Dear colleague,

Consider a monolayer dichalcogenide MX$_2$ that has no inversion centre and whose band edges are the metal $d$ states specified below. A threefold axis and time reversal give its two valleys opposite Berry curvature and let circularly polarised light choose between them, and the spin--orbit coupling of the metal atom ties the spin of a hole near the valence top to its valley. I derive these three statements for a two-band model and then put in numbers for WSe$_2$.

\paragraph{Premises and conventions.}
The layer lies in the $xy$ plane, with the metal atoms on a triangular lattice of constant $a$. The two inequivalent corners of the Brillouin zone, the valleys, lie at $\tau\mathbf K$ with $\tau=\pm1$. The wave vector $\mathbf k$, of length $k$, is measured from the corner in question. The electron has charge $-e$, mass $m_e$ and spin $s\hbar/2$ along $z$, with $s=\pm1$. The angular momenta $\mathbf L$ and $\mathbf S$ are in units of $\hbar$. My results hold under four premises.

\begin{enumerate}
\item The electrons are independent. Their Hamiltonian is invariant under time reversal and under the counterclockwise rotation $C$ by $2\pi/3$ about the $z$ axis through a metal atom.
\item Without spin--orbit coupling, each corner has a conduction state $|c\rangle$ at energy $\Delta/2$ and a valence state $|v\rangle$ at $-\Delta/2$. They are Bloch sums of the orthonormal metal orbitals $d_{z^2}$ and $(d_{x^2-y^2}+i\tau d_{xy})/\sqrt2$, whose magnetic quantum numbers are $m=0$ and $m=2\tau$. This choice fixes which corner is called $\tau=+1$.
\item The Hamiltonian is projected on these two states, which serve as a basis independent of $\mathbf k$, and is kept to first order in $\mathbf k$.
\item Relativity enters through the spin--orbit term of a central potential energy $V(r)$ around each metal atom, taken on site and at $\mathbf k=0$.
\end{enumerate}

With $c_0$ the speed of light, that term acts within the $d$ shell as
\begin{equation}
H_{\rm so}=\lambda\,\mathbf L\cdot\mathbf S,\qquad
\lambda=\frac{\hbar^2}{2m_e^2c_0^2}\left\langle\frac1r\frac{dV}{dr}\right\rangle ,
\label{so}
\end{equation}
where the brackets denote the radial average. I take $0<\lambda<\Delta$. The Pauli matrices $\sigma_x,\sigma_y,\sigma_z$ act on the orbital pair $(|c\rangle,|v\rangle)$, with $\sigma_z=+1$ for $|c\rangle$.

\paragraph{The Hamiltonian.}
The term of first order in $\mathbf k$ is $\hbar\,\mathbf k\cdot\mathbf p/m_e$, so we need the matrix elements of the momentum $\mathbf p$. The rotation $C$ carries a zone corner into one that differs from it by a reciprocal lattice vector, and it multiplies an orbital by $e^{-2\pi im/3}$. Each Bloch sum $|m\rangle$ is therefore an eigenstate of $C$ with that eigenvalue. The combinations $p_\pm=p_x\pm ip_y$ obey $Cp_\pm C^{-1}=e^{\mp2\pi i/3}p_\pm$. Inserting $C^{-1}C$ on both sides of $p_\pm$ gives
\begin{equation}
\langle m'|p_\pm|m\rangle=e^{2\pi i(m'-m\mp1)/3}\,\langle m'|p_\pm|m\rangle .
\label{rule}
\end{equation}
The element vanishes unless $m'-m\mp1$ is a multiple of 3. This removes the diagonal elements. For $m'=0$ and $m=2\tau$ it allows $p_x+i\tau p_y$ and forbids $p_x-i\tau p_y$, whence
\begin{equation}
\langle c|p_y|v\rangle=-i\tau\,\langle c|p_x|v\rangle .
\end{equation}

One constant remains, which I take to be nonzero. In the valley $\tau=+1$ I choose the relative phase of the two states so that $\hbar\langle c|p_x|v\rangle/m_e=at$ is positive; this defines the energy $t$. In the other valley I use the complex conjugate states, as time reversal permits. Since $\mathbf p$ changes sign under complex conjugation, the element there is $-at$. For both valleys, then,
\begin{equation}
\frac{\hbar}{m_e}\langle c|\mathbf k\cdot\mathbf p|v\rangle=at\,(\tau k_x-ik_y).
\label{kp}
\end{equation}

For the spin--orbit term (\ref{so}) write
\begin{equation}
\mathbf L\cdot\mathbf S=L_zS_z+\tfrac12\,(L_+S_-+L_-S_+).
\end{equation}
The operators $L_\pm$ change $m$ by one, so they have no elements within the pair $m=0$, $m=2\tau$. No spin flip survives the projection, and $s$ is a good quantum number. The remaining term $\lambda L_zS_z$ equals zero in $|c\rangle$ and $\lambda(2\tau)(s/2)=\lambda\tau s$ in $|v\rangle$. The projector on $|v\rangle$ is $(1-\sigma_z)/2$. Adding this term and (\ref{kp}) to the two level energies yields
\begin{equation}
H=at\,(\tau k_x\sigma_x+k_y\sigma_y)+\frac{\Delta}{2}\,\sigma_z-\lambda\tau s\,\frac{\sigma_z-1}{2}.
\label{H}
\end{equation}

\paragraph{Bands and spin--valley locking.}
Collecting the terms in $\sigma_z$ puts (\ref{H}) in the form
\begin{equation}
H=\frac{\lambda\tau s}{2}+\mathbf d\cdot\boldsymbol\sigma,\qquad
\mathbf d=\left(at\tau k_x,\;atk_y,\;\frac D2\right),\qquad
D=\Delta-\lambda\tau s>0 .
\end{equation}
Because $(\mathbf d\cdot\boldsymbol\sigma)^2=|\mathbf d|^2$ and $\mathbf d\cdot\boldsymbol\sigma$ is traceless, its eigenvalues are $\pm|\mathbf d|$. The conduction and valence bands are
\begin{equation}
E_{c,v}=\frac{\lambda\tau s}{2}\pm\frac{\varepsilon}{2},\qquad
\varepsilon(k)=\sqrt{D^2+4a^2t^2k^2},
\label{bands}
\end{equation}
so $\varepsilon$ is the direct gap at $\mathbf k$ for a given spin. The expansion $\varepsilon/2=D/2+a^2t^2k^2/D+\dots$ gives electrons and holes the band-edge mass $m^*=\hbar^2D/(2a^2t^2)$. At the corner itself,
\begin{equation}
E_c(0)=\frac\Delta2,\qquad E_v(0)=-\frac\Delta2+\lambda\tau s .
\end{equation}
The conduction edge of the model is spin degenerate, whereas the valence edge is split:
\begin{equation}
E_v(0)\big|_{s=+1}-E_v(0)\big|_{s=-1}=2\lambda\tau .
\label{split}
\end{equation}
The splitting has magnitude $2\lambda$ and opposite signs in the two valleys. The energies depend on $\tau$ and $s$ through their product, so the time-reversed states $(\tau,s,\mathbf k)$ and $(-\tau,-s,-\mathbf k)$ are degenerate, as Kramers' theorem requires. I call the branches with $\tau s=+1$ A and those with $\tau s=-1$ B; their gaps are $D_A=\Delta-\lambda$ and $D_B=\Delta+\lambda$.

By (\ref{bands}) each valence branch falls as $k$ grows, so branch B has no state above $-\Delta/2-\lambda$. Every valence state less than $2\lambda$ below the top of branch A therefore has
\begin{equation}
s=\tau .
\end{equation}
This is spin--valley locking. A hole scattered elastically within this window cannot reverse its spin without changing valley, nor change valley without reversing its spin. In particular, a spin-independent potential has no matrix element between the two valleys at these energies, because the spin states are orthogonal.

\paragraph{Berry curvature.}
Describe the direction of $\mathbf d$ by the angles $\theta$ and $\phi$,
\begin{equation}
\cos\theta=\frac D\varepsilon,\qquad
\sin\theta=\frac{2atk}{\varepsilon},\qquad
e^{i\phi}=\frac{\tau k_x+ik_y}{k}.
\end{equation}
The normalised eigenvectors of $\mathbf d\cdot\boldsymbol\sigma$ are then
\begin{equation}
u_c=\begin{pmatrix}\cos\frac\theta2\\[2pt] e^{i\phi}\sin\frac\theta2\end{pmatrix},\qquad
u_v=\begin{pmatrix}-e^{-i\phi}\sin\frac\theta2\\[2pt] \cos\frac\theta2\end{pmatrix}.
\label{u}
\end{equation}
Since $D>0$, the angle $\theta$ goes to zero linearly with $k$, and both vectors are smooth at the corner, where $\phi$ is undefined. My sign convention for the Berry connection and curvature of band $n$ is
\begin{equation}
\mathbf A_n=i\langle u_n|\nabla_{\mathbf k}u_n\rangle,\qquad
\Omega_n=\frac{\partial A_{n,y}}{\partial k_x}-\frac{\partial A_{n,x}}{\partial k_y}.
\end{equation}
When (\ref{u}) is differentiated, the terms in $\nabla_{\mathbf k}\theta$ cancel between the two components, leaving
\begin{equation}
\mathbf A_c=-\mathbf A_v=-\sin^2\frac\theta2\;\nabla_{\mathbf k}\phi .
\end{equation}
Let $\chi$ be the polar angle of $\mathbf k$, and $\hat{\boldsymbol\chi}$ the unit vector along which it increases. Then $\phi=\chi$ for $\tau=+1$ and $\phi=\pi-\chi$ for $\tau=-1$. The phase winds in opposite senses in the two valleys, $\nabla_{\mathbf k}\phi=\tau\hat{\boldsymbol\chi}/k$, and the connection is azimuthal:
\begin{equation}
A_{c,\chi}=-A_{v,\chi}=-\frac{\tau}{2k}\left(1-\frac D\varepsilon\right).
\label{A}
\end{equation}
The curl of such a field is $k^{-1}\,d(kA_\chi)/dk$. With $d\varepsilon/dk=4a^2t^2k/\varepsilon$ we obtain
\begin{equation}
\Omega_c=-\Omega_v=\frac{\tau}{2k}\frac{d}{dk}\frac D\varepsilon
=-\frac{2\tau a^2t^2D}{\left(D^2+4a^2t^2k^2\right)^{3/2}} .
\label{Om}
\end{equation}
The valley sets the sign of the curvature, and the product $\tau s$ sets its magnitude through $D$. Reversing both $\tau$ and $s$ reverses $\Omega$, in agreement with time reversal. The magnitude is greatest at the corner, where
\begin{equation}
\Omega_c(0)=-\frac{2\tau a^2t^2}{D^2}=-\frac{\tau\hbar^2}{m^*D}.
\label{Om0}
\end{equation}
The second form lets you obtain the peak curvature of the model from a band mass and a single-particle gap. By Stokes' theorem and (\ref{A}), the flux of the valence curvature through a disc of radius $k$ is
\begin{equation}
\Phi_v(k)=2\pi kA_{v,\chi}=\pi\tau\left(1-\frac D\varepsilon\right).
\label{flux}
\end{equation}

\paragraph{Hall response of the holes.}
Take holes of areal density $n_h$ at zero temperature, shared equally between the two A branches. Each pocket holds one spin, so
\begin{equation}
n_h=2\,\frac{\pi k_F^2}{(2\pi)^2}=\frac{k_F^2}{2\pi},\qquad
\mu=\frac{\varepsilon_F-D_A}{2},
\label{fermi}
\end{equation}
where $k_F$ is the Fermi radius, $\varepsilon_F=\varepsilon(k_F)$ on branch A, and $\mu$ is the depth of the Fermi level below the valence top. Branch B stays full provided $\mu<2\lambda$.

In a uniform static electric field $\mathbf F$, weak enough to cause no interband transitions, the semiclassical equations of motion are
\begin{equation}
\hbar\dot{\mathbf k}=-e\mathbf F,\qquad
\dot{\mathbf r}=\frac1\hbar\nabla_{\mathbf k}E_n-\dot{\mathbf k}\times\Omega_n\hat{\mathbf z}.
\end{equation}
For a field along $y$, the last term gives an electron the velocity $eF_y\Omega_n/\hbar$ along $x$. I define the intrinsic Hall conductance, $j_x=G_{xy}F_y$, by summing $-e$ times this velocity over the equilibrium occupation with the measure $d^2k/(2\pi)^2$. The full bands contribute nothing in total, since time-reversed states cancel. Emptying a pocket removes its electrons from the sum and so contributes
\begin{equation}
G_{xy}^{\tau}=\frac{e^2}{\hbar}\,\frac{\Phi_v(k_F)}{(2\pi)^2}
=\tau\,\frac{e^2}{2h}\left(1-\frac{D_A}{\varepsilon_F}\right).
\label{hall}
\end{equation}
The two pockets carry opposite transverse currents. Their charge currents cancel, but because $s=\tau$ the counterflow transports both valley index and spin.

\paragraph{Circular selection.}
Let light fall along the normal, with complex amplitude proportional to $\hat{\mathbf x}\pm i\hat{\mathbf y}$ and time factor $e^{-i\omega t'}$, where $t'$ is the time. For the upper sign, which I call $+$ light, the field turns counterclockwise as seen from positive $z$. In the dipole approximation, a vector potential $\boldsymbol{\mathcal A}$ enters through $\mathbf k\to\mathbf k+e\boldsymbol{\mathcal A}/\hbar$ and adds $(e/\hbar)\,\boldsymbol{\mathcal A}\cdot\nabla_{\mathbf k}H$ to (\ref{H}). This perturbation conserves $\mathbf k$, $\tau$ and $s$. For weak light on the undoped layer, Fermi's golden rule gives an absorption rate proportional to $|P_\pm|^2\,\delta(\varepsilon-\hbar\omega)$, with
\begin{equation}
P_\pm=\Big\langle u_c\Big|\frac{\partial H}{\partial k_x}\pm i\frac{\partial H}{\partial k_y}\Big|u_v\Big\rangle
=at\,\langle u_c|\tau\sigma_x\pm i\sigma_y|u_v\rangle .
\end{equation}
If the sign of the light equals $\tau$, the operator $\tau\sigma_x\pm i\sigma_y$ is $2\tau|c\rangle\langle v|$, and (\ref{u}) gives the element $2\tau\cos^2(\theta/2)$. For the other sign it is $2\tau|v\rangle\langle c|$, with the element $-2\tau e^{-2i\phi}\sin^2(\theta/2)$. The half-angle formulas combine the two cases into
\begin{equation}
|P_\pm|^2=a^2t^2\left(1\pm\tau\frac D\varepsilon\right)^2 .
\label{P}
\end{equation}
At $k=0$ we have $\varepsilon=D$, and one of the two strengths vanishes. The selection at the corners is thus purely circular: $\mathbf K$ absorbs $+$ light and $-\mathbf K$ absorbs $-$ light, for either spin. Away from the corners the degree of circular polarisation is
\begin{equation}
\eta=\frac{|P_+|^2-|P_-|^2}{|P_+|^2+|P_-|^2}=\frac{2\tau D\varepsilon}{D^2+\varepsilon^2}.
\label{eta}
\end{equation}
Comparison of (\ref{P}) with (\ref{Om}) also shows that the dichroism at each $\mathbf k$ measures the curvature:
\begin{equation}
|P_+|^2-|P_-|^2=\frac{4\tau a^2t^2D}{\varepsilon}=-2\varepsilon^2\,\Omega_c .
\end{equation}

The absorption has two thresholds, $D_A$ and $D_B$, separated by $2\lambda$. If you tune $+$ light to $D_A\le\hbar\omega<D_B$, the B transitions are closed. The two A branches have the same joint density of states, so by (\ref{P}) their excitation rates are proportional to $(1+\tau D_A/\hbar\omega)^2$. The difference of these rates divided by their sum is the valley polarisation at the moment of excitation,
\begin{equation}
\eta_A=\frac{2D_A\hbar\omega}{D_A^2+(\hbar\omega)^2}.
\label{etaA}
\end{equation}
It is also the spin polarisation of the excited electrons, since they have $s=\tau$.

\paragraph{Numbers for WSe$_2$.}
I take the valence splitting $2\lambda=0.46$~eV as given. For the lattice constant I use $a=3.282$~\AA, the compiled value for bulk 2H-WSe$_2$ (listed by arXiv:1605.07067), and assume that it carries over to the monolayer. The values $\Delta=1.6$~eV and $t=1.2$~eV are assumed parameters, so the figures that follow belong to the model. With $at=3.94$~eV\,\AA, equations (\ref{bands}), (\ref{Om0}) and (\ref{P}) give at the corners:

\begin{center}
\begin{tabular}{ccccccc}
\hline
branch & $\tau$ & $s$ & $E_v(0)$ (eV) & $D$ (eV) & $\Omega_c(0)$ (\AA$^2$) & light absorbed\\
\hline
A & $+1$ & $+1$ & $-0.570$ & $1.37$ & $-16.5$ & $+$\\
B & $+1$ & $-1$ & $-1.03$ & $1.83$ & $-9.26$ & $+$\\
A & $-1$ & $-1$ & $-0.570$ & $1.37$ & $+16.5$ & $-$\\
B & $-1$ & $+1$ & $-1.03$ & $1.83$ & $+9.26$ & $-$\\
\hline
\end{tabular}
\end{center}

The band-edge mass on branch A is $0.337\,m_e$. Spin--orbit coupling makes the peak curvature of that branch larger than that of branch B by the factor $(D_B/D_A)^2=1.78$.

The Berry curvature $\Omega_c$ of (\ref{Om}) is plotted against $k$ for the four branches of the table, with $at=3.94$~eV\,\AA, $D_A=1.37$~eV and $D_B=1.83$~eV. The two valleys have opposite curvature at every $k$, with the greatest magnitude at the corner. The smaller gap of branch A makes its peak narrower as well as higher, so the A and B curves of each valley draw together away from the corner.

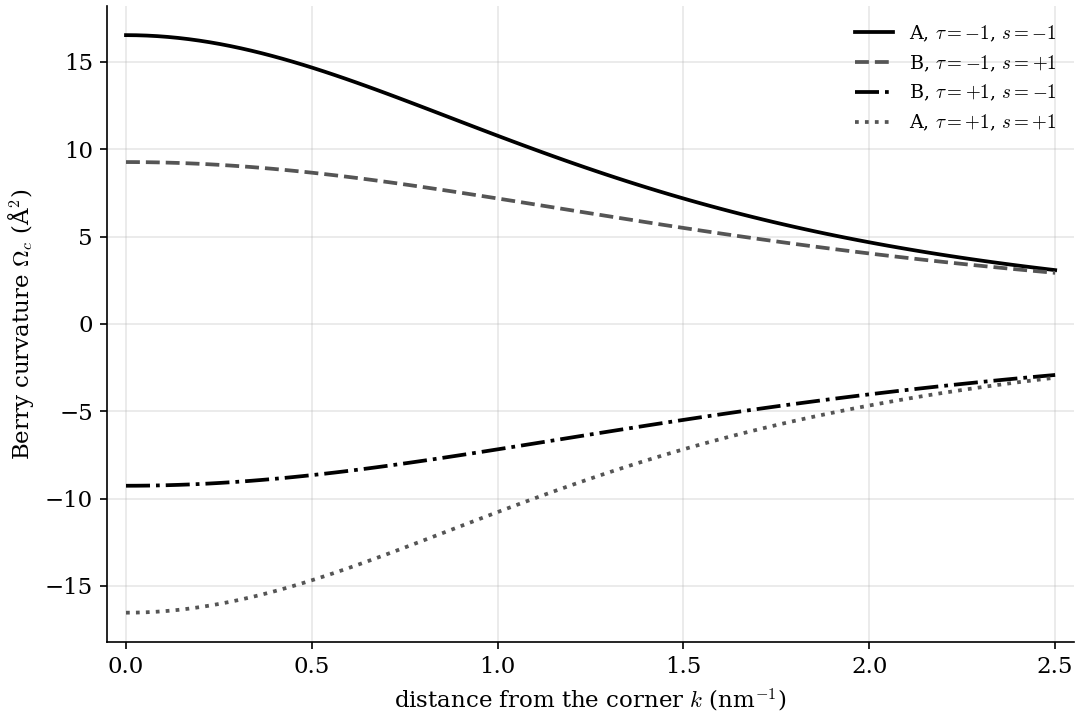

If you gate the layer to $n_h=0.1$~nm$^{-2}$, equation (\ref{fermi}) gives $k_F=0.793$~nm$^{-1}$ and $\mu=67.8$~meV. This depth is less than $2\lambda$, so all the holes lie in the locked window, and by (\ref{hall}) each pocket contributes $G_{xy}^\tau=0.0450\,\tau\,e^2/h$. If instead you illuminate the undoped layer with $+$ light at $\hbar\omega=1.5$~eV, between the two thresholds, equation (\ref{etaA}) gives the excited electrons a valley and spin polarisation of $0.9959$ in favour of $\tau=s=+1$.

With best regards